The linear-to-bent transition of a bending mode in the U(3) vibron model

1. The model and the result

Take a triatomic process-gas molecule of the CO₂ type, modelled as three atoms that lie on a line at equilibrium. Let the line be the z axis. The bend moves the atoms off this line, and it has two equivalent components, x and y. All parameters below belong to this model bend.

The U(3) vibron model describes the two components by two bosons, with creation operators τx† and τy†, and adds a third boson σ† that does not change under rotation about the z axis. The operators obey [b, b†] = 1 for the same boson, and operators of different bosons commute. The total number N of bosons is held fixed, with N ≥ 2. The nine products of one creation and one annihilation operator conserve N and generate the group U(3).

Four operators are needed:

n = τx†τx + τy†τy
Dx = τx†σ + σ†τx
Dy = τy†σ + σ†τy
l = −i(τx†τy − τy†τx)

The first counts the bending bosons. The number of σ bosons is then N − n. The other three satisfy [Dx, Dy] = i l, [Dy, l] = i Dx and [l, Dx] = i Dy. These are the commutation rules of an angular momentum, so Dx, Dy and l generate a group SO(3) inside U(3). Its squared length is

W² = Dx² + Dy² + l².

This SO(3) is an algebraic symmetry of the boson space. Its generator l is the angular momentum of the bend about the z axis.

The Hamiltonian, in units of an energy scale ε, is

H = (1 − ξ) n + ξ P/(N − 1), with P = N(N + 1) − W² and 0 < ξ < 1.

The first term favours states without bending bosons. The second favours a large W². The parameter ξ sets the balance.

The order parameter is the fraction p = ⟨n⟩/N of bending bosons in the state of lowest energy, taken for N → ∞ in the second derivation. The phase with p = 0 is called linear, and the phase with p > 0 is called bent. An equivalent measure is the ratio of bending bosons to σ bosons,

r² = p/(1 − p).

The result to be derived is this. The coherent-state energy per boson is

e(r) = (1 − ξ) r²/(1 + r²) + ξ [(1 − r²)/(1 + r²)]².

Its minimum lies at r = 0 for ξ ≤ 1/5 and at

r² = (5ξ − 1)/(3ξ + 1) for ξ > 1/5.

The transition at ξ = 1/5 is of second order: the lowest energy and its first derivative with respect to ξ are continuous, and the second derivative jumps.

2. First derivation: minimise the energy of a condensate

Step 1: the trial state. Put all N bosons into one and the same one-boson state. Its amplitudes on σ, τx and τy are c0, cx and cy, with |c0|² + |cx|² + |cy|² = 1. The N-boson state is

(1/√N!) (c0 σ† + cx τx† + cy τy†)^N |0⟩.

This is a coherent state of U(3), also called a condensate.

Step 2: a rule for averages. Each of the operators Dx, Dy and l is a sum of one-boson operators, G = g(1) + g(2) + … + g(N). In its square, N terms have both factors acting on the same boson, and N(N − 1) terms have them acting on different bosons. In the condensate the different bosons are uncorrelated, so

⟨G²⟩ = N⟨g²⟩ + N(N − 1)⟨g⟩²,

where the averages on the right are taken in the one-boson state.

Step 3: the average of P. On one boson, in the order σ, τx, τy, the squares of the three generators are the diagonal matrices

dx² = diag(1, 1, 0), dy² = diag(1, 0, 1), l² = diag(0, 1, 1).

Their sum is 2 times the unit matrix. With the abbreviation

Q = ⟨dx⟩² + ⟨dy⟩² + ⟨l⟩²

the rule of step 2 gives ⟨W²⟩ = 2N + N(N − 1)Q. Therefore

⟨P⟩ = N(N + 1) − 2N − N(N − 1)Q = N(N − 1)(1 − Q).

The factor N − 1 cancels against the one in H. With p = |cx|² + |cy|², the energy per boson is

e = (1 − ξ) p + ξ (1 − Q).

This holds for every N ≥ 2.

Step 4: real amplitudes suffice. Choose the overall phase so that c0 is real and not negative. Write the pair (cx, cy) as u + i v with two real vectors u and v, whose lengths are u and v. Then p = u² + v² and c0² = 1 − p. The one-boson averages are

⟨dx⟩ = 2 c0 ux, ⟨dy⟩ = 2 c0 uy, ⟨l⟩ = 2 (ux vy − uy vx).

The last bracket is at most u v in magnitude, so

Q ≤ 4u²(1 − u² − v²) + 4u²v² = 4u²(1 − u²).

Since 1 − 4u²(1 − u²) = (1 − 2u²)², and since p ≥ u²,

e ≥ (1 − ξ) u² + ξ (1 − 2u²)².

The right-hand side is the energy of a condensate with v = 0 and the same u. Hence no complex amplitudes can go below the real ones. Rotation about the z axis leaves H unchanged, so u may be laid along x.

Step 5: the coherent-state energy. The remaining condensate has the one-boson state

(σ† + r τx†)/√(1 + r²), r ≥ 0,

where u = 1 corresponds to the limit r → ∞. Here p = r²/(1 + r²) and 1 − 2p = (1 − r²)/(1 + r²). Insertion gives

e(r) = (1 − ξ) r²/(1 + r²) + ξ [(1 − r²)/(1 + r²)]²,

as stated.

Step 6: the minimum. Let y = r². Differentiation gives

de/dy = (1 − ξ)/(1 + y)² − 4ξ(1 − y)/(1 + y)³
= [(1 − 5ξ) + (1 + 3ξ) y]/(1 + y)³.

The denominator is positive, and the numerator rises with y. Two cases follow.

• If ξ ≤ 1/5, the derivative is positive for all y > 0. The minimum is at r = 0.
• If ξ > 1/5, the derivative is negative up to y = (5ξ − 1)/(3ξ + 1) and positive beyond. The minimum is at this value.

Step 7: the order of the transition. For small r the energy expands as

e(r) = ξ + (1 − 5ξ) r² + (9ξ − 1) r⁴ + …

The coefficient of r² changes sign at ξ = 1/5, where the coefficient of r⁴ is 4/5 and thus positive. The minimum therefore leaves r = 0 without a jump. Just above the transition,

r² ≈ (25/8)(ξ − 1/5),

so r grows as the square root of the distance from the transition.

The plot below shows the coherent-state energy per boson, measured from its value at r = 0, for four fixed values of ξ. Up to ξ = 1/5 the lowest point stays at r = 0, and at ξ = 1/5 the curve is especially flat there. For the two larger values of ξ the minimum lies at r > 0, and it is deeper and farther out for the larger of the two.

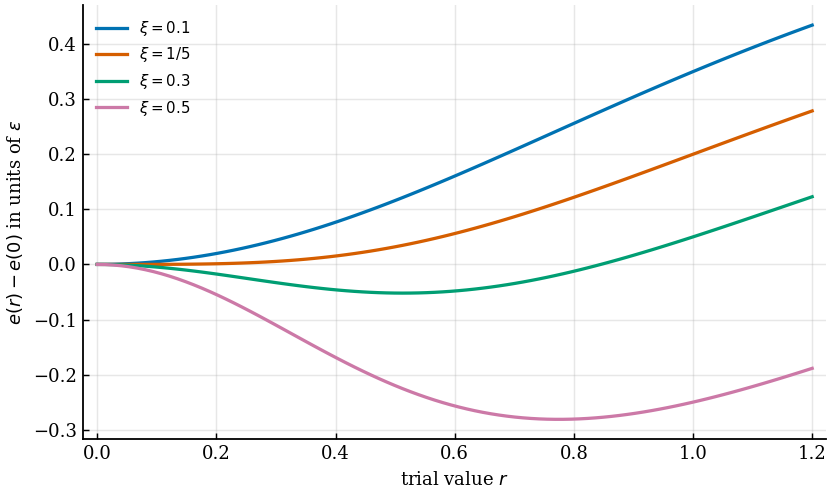

For the lowest energy above the transition, insert the minimum. It has p = (5ξ − 1)/(8ξ) and 1 − 2p = (1 − ξ)/(4ξ), so

e_min = (1 − ξ)(5ξ − 1)/(8ξ) + (1 − ξ)²/(16ξ) = (1 − ξ)(9ξ − 1)/(16ξ).

Below the transition e_min = ξ. At ξ = 1/5 both expressions equal 1/5, and both first derivatives equal 1. The second derivative is 0 below the transition and −1/(8ξ³) above it. At ξ = 1/5 it jumps from 0 to −5³/8. This is a second-order transition.

3. Second derivation: bound the lowest eigenvalue from both sides

This route uses no condensate. It writes H as a matrix in states with definite numbers of bosons and encloses the lowest eigenvalue between two bounds that meet when N → ∞.

Step 1: the basis. Define circular bosons by

τ± = (τx ∓ iτy)/√2.

Their numbers n₊ and n₋ give n = n₊ + n₋ and l = n₊ − n₋. From here on, n and l also denote the eigenvalues. The basis states are |n, l⟩, with n = |l|, |l| + 2, … up to at most N. H commutes with l, so each value of l has its own matrix.

Step 2: the matrix elements. Multiply out the squares of Dx and Dy, and add them:

Dx² + Dy² = (τx†² + τy†²)σ² + σ†²(τx² + τy²) + n(N − n + 1) + (N − n)(n + 2).

The diagonal part of P = N(N + 1) − W² is then

N(N + 1) − n(N − n + 1) − (N − n)(n + 2) − l² = (N − n)(N − n − 1) + n² − l².

The other part changes n by 2. Because τx†² + τy†² = 2τ₊†τ₋†, its action on |n, l⟩ brings a factor 2√[(n₊ + 1)(n₋ + 1)] = √[(n + 2)² − l²]. The action of σ² brings √[(N − n)(N − n − 1)]. So H has the diagonal elements

A(n) = (1 − ξ) n + ξ [(N − n)(N − n − 1) + n² − l²]/(N − 1)

and, between n and n + 2, the elements −B(n) with

B(n) = ξ √[(N − n)(N − n − 1)] √[(n + 2)² − l²]/(N − 1) ≥ 0.

All other elements vanish. The matrix is tridiagonal.

Step 3: the lower bound. Let a normalised state have amplitudes a(n). Its energy contains the cross terms −2B(n) Re[a(n)* a(n + 2)]. Since 2|a(n) a(n + 2)| ≤ |a(n)|² + |a(n + 2)|², the energy satisfies

⟨H⟩ ≥ Σ |a(n)|² [A(n) − B(n) − B(n − 2)],

where B(n − 2) is zero at the lower end n = |l|.

Now scale with N. Let x = n/N and q = √(n² − l²)/N, so that 0 ≤ q ≤ x ≤ 1. Divide the square bracket by N. The shifts by 1 and 2 under the square roots change the result by an amount that tends to zero uniformly in n and l, because |√a − √b| ≤ √|a − b| and (n + 2)² − n² = 4n + 4 grows as N, not as N². What remains is

(1 − ξ) x + ξ [(1 − x)² + q² − 2(1 − x) q] = (1 − ξ) x + ξ (1 − x − q)².

Introduce the mean s = (x + q)/2, which is at most x. Then

(1 − ξ) x + ξ (1 − 2s)² = (1 − ξ)(x − s) + f(s), with f(s) = (1 − ξ) s + ξ (1 − 2s)².

The first term is not negative. So, for every l, the lowest eigenvalue per boson cannot fall below the minimum of f on 0 ≤ s ≤ 1, apart from the amount that vanishes as N → ∞.

Step 4: the upper bound. Take l = 0 and a number s between 0 and 1. Choose M neighbouring basis states with n close to sN, and give each the amplitude 1/√M. Let M grow as √N. Then M → ∞, while the spread of n/N shrinks to zero. In this window

A(n)/N → (1 − ξ) s + ξ [(1 − s)² + s²], B(n)/N → ξ (1 − s) s.

There are M diagonal terms of weight 1/M and M − 1 links, each contributing −2B/M. The energy per boson tends to

(1 − ξ) s + ξ [(1 − s)² + s² − 2s(1 − s)] = f(s).

By the variational principle, the lowest eigenvalue per boson has a limit no higher than f(s). Since f is continuous, this also covers the end points. The two bounds meet:

lim E₀/N = min f(s), 0 ≤ s ≤ 1.

Step 5: the minimum. Expanding f gives

f(s) = ξ + (1 − 5ξ) s + 4ξ s².

This is a parabola that opens upward. For ξ ≤ 1/5 its slope at s = 0 is not negative, and the minimum is at s₀ = 0. For ξ > 1/5 the minimum is at

s₀ = (5ξ − 1)/(8ξ),

which lies below 1/2 for ξ < 1 and so inside the interval.

Step 6: from energy to boson number. In the ground state the weighted mean of (1 − ξ)(x − s) + f(s) − f(s₀) must tend to zero, because the lower bound of step 3 and the limit of step 4 coincide. Neither (1 − ξ)(x − s) nor f(s) − f(s₀) is negative, so each mean tends to zero. Since s₀ is the minimum of the parabola on the interval,

f(s) − f(s₀) ≥ 4ξ (s − s₀)².

Thus the mean of s tends to s₀, and the mean of x − s tends to zero. It follows that ⟨n⟩/N → s₀. The ratio of bending bosons to σ bosons becomes

r² = s₀/(1 − s₀) = (5ξ − 1)/(8ξ − 5ξ + 1) = (5ξ − 1)/(3ξ + 1)

above ξ = 1/5, and zero below it.

Step 7: the order of the transition. The limiting energy is ξ on the linear side. On the bent side, completing the square gives

E₀/N → ξ − (5ξ − 1)²/(16ξ).

The added term starts quadratically in 5ξ − 1. The energy and its slope are therefore continuous at ξ = 1/5. The second derivative of the added term is −1/(8ξ³), so the second derivative jumps by −5³/8. The transition is of second order.

4. Numbers for a model bend

Place the model bend on the linear side with an assumed ξ = 0.1, an assumed boson number N = 100 and an assumed energy scale ε = 100 meV. Since ξ < 1/5, the minimum is at r = 0. A condensate with a trial value r = 0.1 costs

N ε [e(r) − e(0)] = 49.9 meV

more than the linear one. The cost is positive, as step 6 of the first derivation requires.

The tridiagonal matrix of the second derivation can also be diagonalised at this N. The table lists its lowest state for l = 0, together with the limit N → ∞. A second value, ξ = 0.5, also assumed, tests the bent side. The mean ⟨n⟩ is the derivative of the lowest eigenvalue with respect to δ when a term δ n is added to H (Hellmann–Feynman theorem), taken here as a central difference with δ = ±0.001.

Linear side, ξ = 0.1
E₀/N from the matrix: 0.09971
E₀/N in the limit: 0.1
⟨n⟩/N from the matrix: 4.33 × 10⁻⁴
⟨n⟩/N in the limit: 0

Bent side, ξ = 0.5
E₀/N from the matrix: 0.2175
E₀/N in the limit: 0.2188
r² from the matrix, as ⟨n⟩/(N − ⟨n⟩): 0.5935
r² in the limit: 0.6000

In both cases the matrix energy agrees with the limit within one percent. On the bent side r² agrees within two percent.

5. What each route assumes

Both routes assume the stated H, a fixed N, 0 < ξ < 1 and a bend that is decoupled from the stretching modes and from the rotation of the whole molecule. Both identify the bent phase by a non-zero fraction of bending bosons.

The first route assumes that all bosons occupy one common one-boson state. Within this family it needs no large N: the formula for e(r) and its minimum hold for every N ≥ 2. By the variational principle, N e_min is an upper bound on the lowest eigenvalue of H. The route by itself does not show how close this bound is.

The second route makes no assumption about the form of the ground state. It assumes N → ∞ at fixed ξ, and its statements concern E₀/N and ⟨n⟩/N in that limit. It shows that the condensate minimum of the first route equals the true lowest energy per boson there.

The limit is also what makes the transition sharp in the eigenvalues. At finite N and fixed l, the tridiagonal matrix has no zero element next to its diagonal, so its lowest eigenvalue is not degenerate. It is then a smooth function of ξ, without a jump in any derivative. The jump at ξ = 1/5 appears in the condensate energy at every N ≥ 2, and in the lowest eigenvalue per boson when N → ∞.